\section*{Precharging through a string: why does the last part take so long?}

\textbf{Question.} I am modelling the precharge of a vertical memory string with a polysilicon channel. The bit line is held high, every cell on the path has the same gate voltage $V_G$, and the cell with the highest threshold $V_t$ has to charge a capacitance $C$ behind it. I expected the channel voltage $V_{ch}$ to settle at $V_G-V_t$ exponentially, as in an $RC$ circuit. My simulation instead shows a long tail, and it gets worse when I lower the temperature and the mobility. What is the law of this tail, what is the highest precharge I can reach in a given time, and does the voltage ever stop at $V_G-V_t$?

\bigskip
\textbf{Answer.} Measure the voltage that is still missing by the deficit
\begin{equation}
u(t)=V_G-V_t-V_{ch}(t),\qquad u(0)=u_0>0 .
\end{equation}
While the cell conducts above threshold, the deficit obeys
\begin{equation}
u(t)=\frac{u_0}{1+\beta u_0t/(2C)},
\end{equation}
where $\beta$ is the gain of the cell. This is a $1/t$ approach, not an exponential one. It ends when subthreshold conduction takes over, and $V_{ch}$ then passes slowly through $V_G-V_t$. Here is the derivation, including the time at which the law changes.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The cell is an n-channel transistor. Its source is the node being charged, at $V_{ch}$, and its drain is at the bit-line voltage $V_{BL}>V_{ch}$. The current $I$ is counted positive when it charges the node.
\item With a common gate voltage, cell $i$ has the cutoff voltage $V_G-V_{t,i}$. The lowest cutoff belongs to the highest threshold. That cell is kept as a transistor, and the other cells are replaced by ideal connections.
\item $C$ is constant and lumped at the source node. There is no leakage, and the charge stored inside the limiting cell is left out of the balance. $V_G$, $V_{BL}$, $V_t$ and $\beta$ are constant during the precharge.
\item The mobile charge per area at a point of the channel depends on the local electron quasi-Fermi potential $V$ through $w=V_G-V_t-V$. It is $C_i\,g(w)$ in magnitude, with $C_i$ the gate capacitance per area and
\begin{equation}
g(w)=
\begin{cases}
w, & w\ge u_x,\\
u_x\exp[(w-u_x)/\varphi], & w<u_x,
\end{cases}
\qquad \varphi=\frac{m k_BT}{q}.
\end{equation}
Here $q$ is the elementary charge and $m$ the subthreshold ideality factor. The two branches meet continuously at $u_x>0$, which is fixed below.
\item $V_t$ is defined by extrapolation: in saturation above threshold, the straight line of $\sqrt I$ against gate voltage reaches zero at $u=0$.
\end{enumerate}

\subsection*{Step 1: the charging current}

Let the channel have width $W$, length $L$ and mobility $\mu$. Drift and diffusion together give a current proportional to the gradient of the quasi-Fermi potential,
\begin{equation}
I=\mu W C_i\,g\,\frac{dV}{dx},
\end{equation}
with $x$ running from source to drain. Since no charge is stored inside the cell in this balance, $I$ is the same at every $x$. Integrating over the length and using $dV=-dw$ gives
\begin{equation}
I=\beta\int_{u_d}^{u}g(w)\,dw,\qquad
\beta=\frac{\mu C_iW}{L},\qquad u_d=V_G-V_t-V_{BL}.
\end{equation}
Define $F(u)=\beta\int_{-\infty}^{u}g(w)\,dw$. The current is then a difference of a forward and a reverse part,
\begin{equation}
I=F(u)-F(u_d).
\end{equation}

For $u\ge u_x$ the exponential branch contributes $\varphi u_x$ to the integral and the linear branch contributes $(u^2-u_x^2)/2$. Hence
\begin{equation}
F(u)=\frac{\beta}{2}\left(u^2+2\varphi u_x-u_x^2\right).
\end{equation}
The definition of $V_t$ in premise 5 requires $\sqrt F$ to be proportional to $u$, so the constant must vanish. With $u_x>0$ this gives
\begin{equation}
u_x=2\varphi .
\end{equation}
The complete forward current is therefore
\begin{equation}
F(u)=
\begin{cases}
\dfrac{\beta}{2}u^2, & u\ge 2\varphi,\\
2\beta\varphi^2\exp\!\left(\dfrac{u-2\varphi}{\varphi}\right), & u<2\varphi .
\end{cases}
\end{equation}
Both branches give $2\beta\varphi^2$ at $u=2\varphi$, and both have the slope $2\beta\varphi$ there.

A \emph{sufficiently high bit line} now has a definite meaning: $F(u_d)$ is so small compared with $F(u)$ that it can be dropped. Because $F$ increases with $u$, and $u$ falls during the precharge, the ratio $F(u_d)/F(u)$ is largest at the end of the interval considered. That is the place to check it. From here on, $I=F(u)$.

\subsection*{Step 2: the equation for the deficit}

Charge conservation at the node reads
\begin{equation}
C\frac{dV_{ch}}{dt}=I.
\end{equation}
Since $V_G$ and $V_t$ are constant, $du/dt=-dV_{ch}/dt$. Suppose that $u_0>2\varphi$, so that the precharge starts above threshold. Then
\begin{equation}
\frac{du}{dt}=-\frac{\beta}{2C}u^2 .
\end{equation}

This is where the $RC$ picture fails. A fixed conductance $G$ would give $du/dt=-(G/C)u$, with the constant relative rate $G/C$. Here the relative rate is
\begin{equation}
-\frac1u\frac{du}{dt}=\frac{\beta u}{2C},
\end{equation}
which falls in proportion to the deficit itself. The node switches off the transistor that charges it.

\subsection*{Step 3: the solution}

Divide the equation for $u$ by $-u^2$. The left side becomes the derivative of $1/u$:
\begin{equation}
\frac{d}{dt}\left(\frac1u\right)=\frac{\beta}{2C}
\quad\Longrightarrow\quad
\frac1u=\frac1{u_0}+\frac{\beta t}{2C}.
\end{equation}
Inverting this gives the law stated at the start, and the precharge voltage is
\begin{equation}
V_{ch}(t)=V_G-V_t-\frac{u_0}{1+\beta u_0t/(2C)} .
\end{equation}

Three consequences follow directly.

\textbf{A bound set by time.} Because $1/u_0>0$,
\begin{equation}
u(t)>0\quad\text{and}\quad u(t)<\frac{2C}{\beta t}.
\end{equation}
For $\beta u_0t/(2C)\gg1$ the deficit approaches this bound, which no longer contains $u_0$. A lower starting voltage then costs little, while a smaller gain costs in full.

\textbf{The price of each halving.} Going from a deficit $u$ to a smaller deficit $\delta$ takes $(2C/\beta)(1/\delta-1/u)$. For $\delta=u/2$ this is $2C/(\beta u)$. Each further halving therefore takes twice as long as the one before it, as long as the deficit stays above $2\varphi$.

\textbf{The effect of the threshold.} Differentiating the solution at fixed time gives $\partial u/\partial u_0=(u/u_0)^2$. With $u_0=V_G-V_t-V_{ch}(0)$, it follows that
\begin{equation}
\frac{\partial V_{ch}}{\partial V_t}=-1+\left(\frac{u}{u_0}\right)^2 .
\end{equation}
Once $u\ll u_0$, a small increase of the highest threshold lowers the precharge by almost the same amount. As long as the deficit stays above $2\varphi$, waiting does not remove this loss: as $u$ falls, the derivative moves closer to $-1$.

\subsection*{Step 4: where the $1/t$ law ends}

The square-law branch holds until $u=2\varphi$. Inserting this value into the solution gives the crossover time
\begin{equation}
t_x=\frac{2C}{\beta}\left(\frac1{2\varphi}-\frac1{u_0}\right)
=\frac{C}{\beta\varphi}-\frac{2C}{\beta u_0}.
\end{equation}
At that moment $1+\beta u_0t_x/(2C)=u_0/(2\varphi)$. A pronounced $1/t$ stage thus requires $u_0\gg2\varphi$.

For $t>t_x$ the exponential branch applies:
\begin{equation}
\frac{du}{dt}=-\frac{2\beta\varphi^2}{C}\exp\!\left(\frac{u-2\varphi}{\varphi}\right).
\end{equation}
Set $y=\exp[-(u-2\varphi)/\varphi]$, so that $y(t_x)=1$. Then
\begin{equation}
\frac{dy}{dt}=-\frac{y}{\varphi}\frac{du}{dt}=\frac{2\beta\varphi}{C},
\end{equation}
which is constant. Integrating and taking the logarithm,
\begin{equation}
u(t)=2\varphi-\varphi\ln\!\left[1+\frac{2\beta\varphi}{C}(t-t_x)\right],\qquad t\ge t_x .
\end{equation}

This answers the last part of the question. The deficit reaches zero at the finite time
\begin{equation}
t_0=t_x+\frac{C}{2\beta\varphi}\left(\mathrm e^{2}-1\right),
\end{equation}
and afterwards $V_{ch}$ exceeds $V_G-V_t$, rising logarithmically while the reverse current can still be dropped. So $V_G-V_t$ is the level aimed at by the square-law stage, but it is not an equilibrium. With the reverse part restored, $I=F(u)-F(u_d)$ vanishes at $u=u_d$, which means $V_{ch}=V_{BL}$.

The formulas also show why cold and low mobility act together. At fixed $C$, $u_0$ and $m$, the crossover time is proportional to $1/\beta$, and it increases when $\varphi$ decreases. Lower mobility reduces $\beta$, and lower temperature reduces $\varphi$. Both prolong the $1/t$ stage.

\subsection*{Numerical illustration: a cold, low-mobility string}

Take a model string at $233\,\mathrm{K}$ and compare it with the same string at $300\,\mathrm{K}$. The conditions are $V_G=5\,\mathrm V$, $V_{BL}=2.5\,\mathrm V$, $V_{ch}(0)=0\,\mathrm V$ and a precharge time of $1\,\mathrm{\mu s}$. The assumed parameters are:
\begin{itemize}
\item highest threshold $V_t=3\,\mathrm V$, the same at both temperatures;
\item node capacitance $C=20\,\mathrm{fF}$;
\item ideality factor $m=1.2$;
\item gain $\beta_w=1\,\mathrm{\mu A/V^2}$ at $300\,\mathrm K$;
\item thermally activated mobility with a barrier $E_a=50\,\mathrm{meV}$.
\end{itemize}
The results below belong to this model.

Since $\beta$ is proportional to $\mu$, the gain at the lower temperature $T$ follows from that at the higher temperature $T_w$:
\begin{equation}
\beta=\beta_w\exp\!\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_w}\right)\right]
=0.573\,\mathrm{\mu A/V^2}.
\end{equation}
The initial deficit is $u_0=2\,\mathrm V$. In the cold string the crossover lies at $2\varphi=48.2\,\mathrm{mV}$ and is reached at $t_x=1.41\,\mathrm{\mu s}$. This is later than the end of the precharge, so the square-law solution applies. With $\beta u_0t/(2C)=28.7$,
\begin{equation}
u=\frac{u_0}{1+\beta u_0t/(2C)}=67.4\,\mathrm{mV},\qquad
V_{ch}=1.93\,\mathrm V .
\end{equation}
The bound $2C/(\beta t)$ is $69.8\,\mathrm{mV}$.

In the warm string the crossover deficit is $62.0\,\mathrm{mV}$, reached at $0.625\,\mathrm{\mu s}$. The precharge therefore ends in the subthreshold stage, and the logarithmic formula gives a deficit of $38.1\,\mathrm{mV}$. Cooling has cost $29.3\,\mathrm{mV}$ of precharge.

If the cold precharge were continued, its deficit would reach zero at $t_0=6.04\,\mathrm{\mu s}$. At zero deficit the reverse fraction is $F(u_d)/F(0)=\exp(u_d/\varphi)$. Its larger value, that of the warm string, is $0.100$ parts per million, so dropping the reverse current is justified throughout this example. Within the stated precharge time, the cold string stops $67.4\,\mathrm{mV}$ short of $V_G-V_t$, still on the $1/t$ branch.

Does the channel voltage ever stop at $V_G-V_t$? The figure shows the deficit against the precharge time, on a logarithmic time axis, for the strings at $233\,\mathrm K$ and $300\,\mathrm K$, with $u_0=2\,\mathrm V$, $C=20\,\mathrm{fF}$ and the other parameters as listed above. Both deficits pass through zero without stopping, the warm one first, whereas the cold square law continued beyond $t_x$ stays positive.

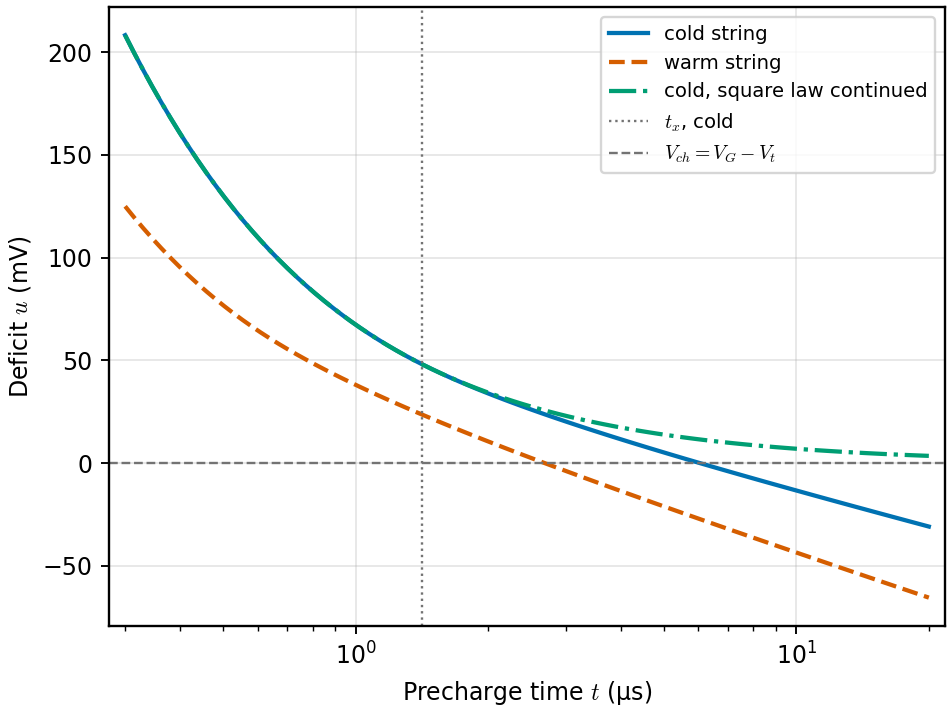

